\textbf{Student.} The claim is that compressing the crystal roughens the interface during solid-phase epitaxial regrowth, while stretching it smooths the interface. But elastic energy is quadratic in the stress. How can the sign matter?

\textbf{Lecturer.} It enters through the activation barrier, which is linear in the stress. We shall find the stress along a rippled interface, put it into the rate law, and compare crest with trough. The crystal fills the half-space below the interface, the amorphous layer lies above, and regrowth advances along $+z$ at uniform temperature $T$. We measure $z$ from the mean plane of the interface, which moves at speed $v$, and write the ripple as
\begin{equation}
h(x,t)=A(t)\cos kx,\qquad k>0,\qquad kA\ll 1 .
\label{eq:ripple}
\end{equation}
A crest is thus a place where the crystal reaches farthest into the amorphous layer. We work to first order in $A$.

There are three mechanical premises. First, the crystal is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$, and is in mechanical equilibrium at each instant. Second, below a flat interface it carries the stress $\sigma_{xx}=\sigma_{yy}=s$, tension positive, and new crystal continues the strained lattice beneath it. Third, the amorphous layer is free of stress and the interface carries no surface stress of its own, so the boundary of the crystal is traction-free.

\textbf{Student.} An amorphous solid is still a solid. Why should it not push back?

\textbf{Lecturer.} We take it to flow fast enough to shed any stress as the interface moves. That is what fully relaxed means, and the result is claimed for that limit, for as long as amorphous material covers the ripple.

Now the kinetic premises. Atoms join the crystal by a thermally activated step. The stress of the crystal at the interface lowers the barrier of that step by $\sum_{ij}\sigma_{ij}V_{ij}$, which defines the activation strain tensor $V_{ij}$, a quantity with the dimension of volume. Its components refer to local axes: 1 along the interface in the $xz$ plane, 2 along $y$, and 3 along the normal. By detailed balance, the reverse rate is the forward rate times $\exp(-\Delta g/k_BT)$, where $\Delta g$ is the free energy released per atom crystallised and $k_B$ is Boltzmann's constant. The net normal speed is therefore
\begin{equation}
v_n=v_0\exp\left(\frac{\sum_{ij}\sigma_{ij}V_{ij}}{k_BT}\right)
\left[1-\exp\left(-\frac{\Delta g}{k_BT}\right)\right].
\label{eq:rate}
\end{equation}
At a traction-free boundary, the Gibbs--Thomson relation with the elastic energy included gives
\begin{equation}
\Delta g=\Delta g_0-\Omega\,(w+\gamma\kappa).
\label{eq:drive}
\end{equation}
Here $\Delta g_0$ belongs to a flat, unstressed interface, $\Omega$ is the atomic volume, $w$ the elastic energy density of the crystal at the interface, and $\gamma$ the interface free energy per area. The curvature $\kappa=-\partial_x^2h=k^2h$ is positive on a crest. We take $v_0$, $V_{ij}$ and $\gamma$ to be constants, independent of the local tilt, and we take $\Delta g>0$.

\textbf{Student.} The interface moves along its normal. Surely $V_{33}$ is the component that counts.

\textbf{Lecturer.} It multiplies a stress that vanishes. Zero traction means $\sigma_{13}=\sigma_{23}=\sigma_{33}=0$, and the mirror symmetry $y\to-y$ of the elastic problem gives $\sigma_{12}=0$. What remains is
\begin{equation}
\sum_{ij}\sigma_{ij}V_{ij}=\sigma_{11}V_{11}+\sigma_{22}V_{22},\qquad
w=\frac{\sigma_{11}^2+\sigma_{22}^2-2\nu\sigma_{11}\sigma_{22}}{2E}.
\label{eq:local}
\end{equation}
A flat interface has $\sigma_{11}=\sigma_{22}=s$, hence the driving force $\Delta g_f=\Delta g_0-\Omega(1-\nu)s^2/E$ and the speed
\begin{equation}
v=v_0\exp\left(\frac{s\,(V_{11}+V_{22})}{k_BT}\right)
\left[1-\exp\left(-\frac{\Delta g_f}{k_BT}\right)\right].
\label{eq:flat}
\end{equation}

\textbf{Student.} So for positive $V_{11}$ and $V_{22}$, compression slows the front. Slowing is not roughening.

\textbf{Lecturer.} Roughening needs a speed that varies along the interface, and the ripple supplies it by redistributing the stress. Write the stress as the uniform state plus a correction $\delta\sigma_{ij}$ of order $A$. The normal is $(-\partial_xh,\,0,\,1)$ to first order, so zero traction requires $\sigma_{xz}-\sigma_{xx}\partial_xh=0$ and $\sigma_{zz}-\sigma_{xz}\partial_xh=0$. Their first-order parts are
\begin{equation}
\delta\sigma_{xz}=s\,\partial_xh=-skA\sin kx,\qquad
\delta\sigma_{zz}=0\qquad\mbox{at } z=0 .
\label{eq:bc}
\end{equation}
The added displacement is independent of $y$ and decays with depth, so the correction is a state of plane strain, $\delta\varepsilon_{yy}=0$. We satisfy the equilibrium equations with an Airy function $\phi$,
\begin{equation}
\delta\sigma_{xx}=\partial_z^2\phi,\qquad
\delta\sigma_{zz}=\partial_x^2\phi,\qquad
\delta\sigma_{xz}=-\partial_x\partial_z\phi ,
\label{eq:airy}
\end{equation}
and compatibility of the strains in an isotropic solid requires $\nabla^4\phi=0$. The solution proportional to $\cos kx$ that decays as $z\to-\infty$ is
\begin{equation}
\phi=(c_0+c_1z)\,e^{kz}\cos kx .
\end{equation}
At $z=0$ it gives $\delta\sigma_{zz}=-k^2c_0\cos kx$, so $c_0=0$. It then gives $\delta\sigma_{xz}=kc_1\sin kx$, so \eqref{eq:bc} fixes $c_1=-sA$. Differentiating twice with respect to $z$,
\begin{equation}
\delta\sigma_{xx}=-skA\,(2+kz)\,e^{kz}\cos kx ,
\label{eq:field}
\end{equation}
which equals $-2ksh$ at $z=0$.

\textbf{Student.} You have used the plane $z=0$ and fixed axes. The rate law asks for the stress on the displaced interface, in tilted axes.

\textbf{Lecturer.} Both differences are of second order. The uniform stress does not depend on $z$, and moving the point of evaluation by $h$ changes the correction by a term of order $A^2$. Rotating the axes gives
\begin{equation}
\sigma_{11}=\frac{\sigma_{xx}+2\sigma_{xz}\,\partial_xh+\sigma_{zz}\,(\partial_xh)^2}{1+(\partial_xh)^2},
\end{equation}
and since $\sigma_{xz}$ and $\partial_xh$ are each of order $A$, this is $\sigma_{xx}$ to first order.

\textbf{Student.} And nothing varies along $y$, so $\sigma_{22}$ stays equal to $s$.

\textbf{Lecturer.} It is the strain along $y$ that stays fixed. Hooke's law, $E\,\delta\varepsilon_{yy}=\delta\sigma_{yy}-\nu(\delta\sigma_{xx}+\delta\sigma_{zz})=0$, forces the stress to change. With $\delta\sigma_{zz}=0$ at the interface,
\begin{equation}
\sigma_{11}=s\,(1-2kh),\qquad \sigma_{22}=s\,(1-2\nu kh).
\label{eq:surface}
\end{equation}
For either sign of $s$, the stress along the ripple is relieved on the crests and concentrated in the troughs. Inserting \eqref{eq:surface} into \eqref{eq:local} gives the change of the energy density,
\begin{equation}
\delta w=\frac{(1-\nu)s}{E}\,(\delta\sigma_{11}+\delta\sigma_{22})
=-\frac{2(1-\nu^2)s^2}{E}\,kh .
\label{eq:dw}
\end{equation}

\textbf{Student.} Then the ripple changes the barrier and the driving force together. You cannot keep one and drop the other.

\textbf{Lecturer.} We keep both. Let $A$ be small enough that the change of the barrier is small compared with $k_BT$, and the change of $\Delta g$ small compared with both $k_BT$ and $\Delta g_f$. The logarithm of \eqref{eq:rate} then varies by
\begin{equation}
\frac{\delta v_n}{v}=\frac{V_{11}\,\delta\sigma_{11}+V_{22}\,\delta\sigma_{22}-b\,\Omega\,(\delta w+\gamma k^2h)}{k_BT},
\qquad
b=\frac{1}{e^{\Delta g_f/k_BT}-1},
\label{eq:linear}
\end{equation}
where the positive factor $b$ comes from $\mathrm{d}\ln(1-e^{-u})/\mathrm{d}u=1/(e^u-1)$. The interface rises at the rate $v_n\sqrt{1+(\partial_xh)^2}$, which is $v_n$ to first order. Subtracting the motion of the mean plane leaves $\partial_th=\delta v_n$. By \eqref{eq:surface} and \eqref{eq:dw}, every term of \eqref{eq:linear} is proportional to $h$, so
\begin{equation}
A(t)=A(0)\,e^{\Gamma t},\qquad
\Gamma=\Gamma_{\mathrm{kin}}+\Gamma_{\mathrm{el}}+\Gamma_{\mathrm{cap}},
\label{eq:total}
\end{equation}
with a kinetic term from the barrier,
\begin{equation}
\Gamma_{\mathrm{kin}}=-\frac{2kvs\,(V_{11}+\nu V_{22})}{k_BT},
\end{equation}
and elastic and capillary terms from the driving force,
\begin{equation}
\Gamma_{\mathrm{el}}=\frac{2kv\,b\,\Omega\,(1-\nu^2)s^2}{E\,k_BT},\qquad
\Gamma_{\mathrm{cap}}=-\frac{v\,b\,\Omega\gamma k^2}{k_BT}.
\label{eq:thermo}
\end{equation}
From here on we take the two in-plane directions to be equivalent, $V_{11}=V_{22}$. The growth rate before capillary damping, with the term quadratic in $s$ set apart, is then
\begin{equation}
\boxed{\;\Gamma_{\mathrm{kin}}=-\frac{2kvs\,(1+\nu)\,V_{11}}{k_BT}\;}
\label{eq:result}
\end{equation}
For $V_{11}>0$ it is positive under compression and negative under tension. Compression slows the front, but it slows the relieved crests less than the troughs, so the crests pull ahead. Tension speeds the front up, and speeds the troughs most, so they catch up.

\textbf{Student.} Yet $\Gamma_{\mathrm{el}}$ is positive for either sign of $s$. That was my first objection. Does tension really smooth the interface?

\textbf{Lecturer.} It does under a condition that we can write down. For $V_{11}>0$ the ratio of the two stress terms is independent of $k$:
\begin{equation}
\eta=\frac{\Gamma_{\mathrm{el}}}{|\Gamma_{\mathrm{kin}}|}
=\frac{b\,\Omega\,(1-\nu)\,|s|}{E\,V_{11}} .
\label{eq:eta}
\end{equation}
Under tension with $\eta<1$, the stress terms have a negative sum, the capillary term is negative too, and every ripple decays. Under compression the stress terms add, and
\begin{equation}
\Gamma=v\,(Pk-Qk^2),\qquad
P=\frac{2|s|(1+\nu)V_{11}(1+\eta)}{k_BT},\qquad
Q=\frac{b\,\Omega\gamma}{k_BT}.
\label{eq:band}
\end{equation}
Ripples with $k<k_c=P/Q$ grow, and setting $\mathrm{d}\Gamma/\mathrm{d}k=0$ puts the fastest at $k_c/2$.

\textbf{Student.} Then a ripple can grow even when $\Gamma_{\mathrm{el}}+\Gamma_{\mathrm{cap}}<0$, that is, when it costs more interface energy than it releases in elastic energy. Does that not violate the second law?

\textbf{Lecturer.} Crystallisation pays for it. Each element of interface releases free energy at the rate $v_n\Delta g/\Omega$ per area. By \eqref{eq:rate}, $v_n$ has the sign of $\Delta g$, so the total free energy falls whether the ripple grows or shrinks.

\textbf{Student.} Could a faster front outrun the instability?

\textbf{Lecturer.} Not through a larger prefactor $v_0$. Regrowing a depth $d$ takes the time $d/v$, so the amplitude is multiplied by
\begin{equation}
\frac{A}{A(0)}=\exp\left(\frac{\Gamma}{v}\,d\right),
\label{eq:gain}
\end{equation}
and $\Gamma/v$ does not contain $v_0$.

\textbf{Student.} How large is the effect for Si (100) at 820 K, under a compression of 0.1 GPa, with a ripple of wavelength 1 $\mu$m?

\textbf{Lecturer.} We represent the crystal by an isotropic model that matches silicon loaded along a cube axis. The compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018) have no stated temperature, and we use them unchanged. They give
\begin{equation}
\nu=\frac{C_{12}}{C_{11}+C_{12}}=0.279,\qquad
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}=130\ \mathrm{GPa}.
\end{equation}
The remaining parameters are assumed, so the results are the model's: $V_{11}=V_{22}=0.003$ nm$^3$, $\Omega=0.02$ nm$^3$, $\gamma=0.5$ J/m$^2$, $\Delta g_0=0.1$ eV, and a flat-interface speed under this compression of $v=0.1$ nm/s.

With $k_BT=70.7$ meV we have $sV_{11}/k_BT=-0.0265$ and $b=0.321$, while $k=6.28$ $\mu$m$^{-1}$. Equations \eqref{eq:result} and \eqref{eq:thermo} give the growth per unit regrown depth:
\begin{equation}
\frac{\Gamma_{\mathrm{kin}}}{v}=426\ \mathrm{mm}^{-1},\qquad
\frac{\Gamma_{\mathrm{el}}}{v}=0.505\ \mathrm{mm}^{-1},\qquad
\frac{\Gamma_{\mathrm{cap}}}{v}=-11.2\ \mathrm{mm}^{-1}.
\end{equation}
Capillarity outweighs the elastic term, so the driving force by itself would flatten this ripple. The kinetic term outweighs both, and the sum is $\Gamma/v=415$ mm$^{-1}$, an $e$-folding time of 402 minutes. By \eqref{eq:band}, wavelengths above 26.2 nm grow, and the fastest is 52.5 nm. Over a regrown depth of 200 nm, the 1 $\mu$m ripple has its amplitude multiplied by 1.087. Under an equal tension, $\Gamma_{\mathrm{kin}}/v$ changes sign while the other two contributions to $\Gamma/v$ stay the same, and the factor is 0.916.

The wavenumber $k$ is varied in the plot, which shows $\Gamma/v$ at 820 K for a compression and a tension of 0.1 GPa, with the material parameters as above. Compression lifts the curve above the capillary term alone and opens a band of growing ripples, which ends at $k_c=239$ $\mu$m$^{-1}$ and peaks at $k_c/2$ with $\Gamma/v=4.06$ $\mu$m$^{-1}$. Tension lowers the curve by almost the same amount, so every ripple decays.

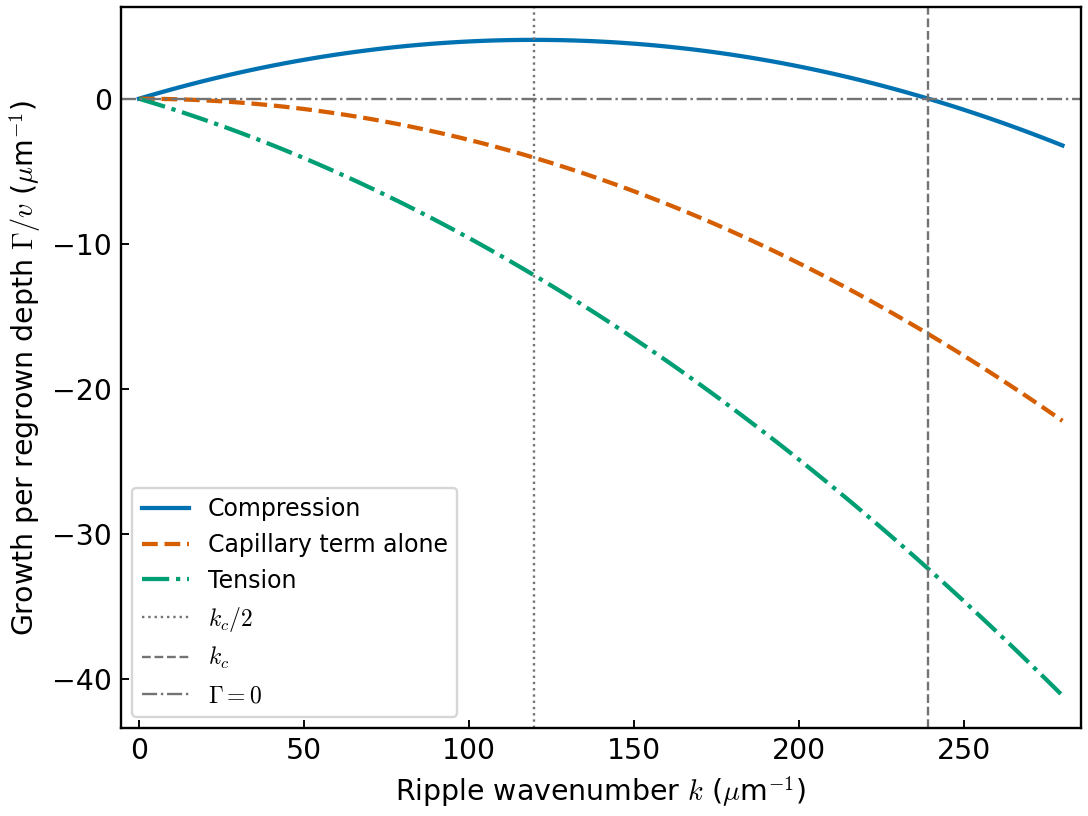

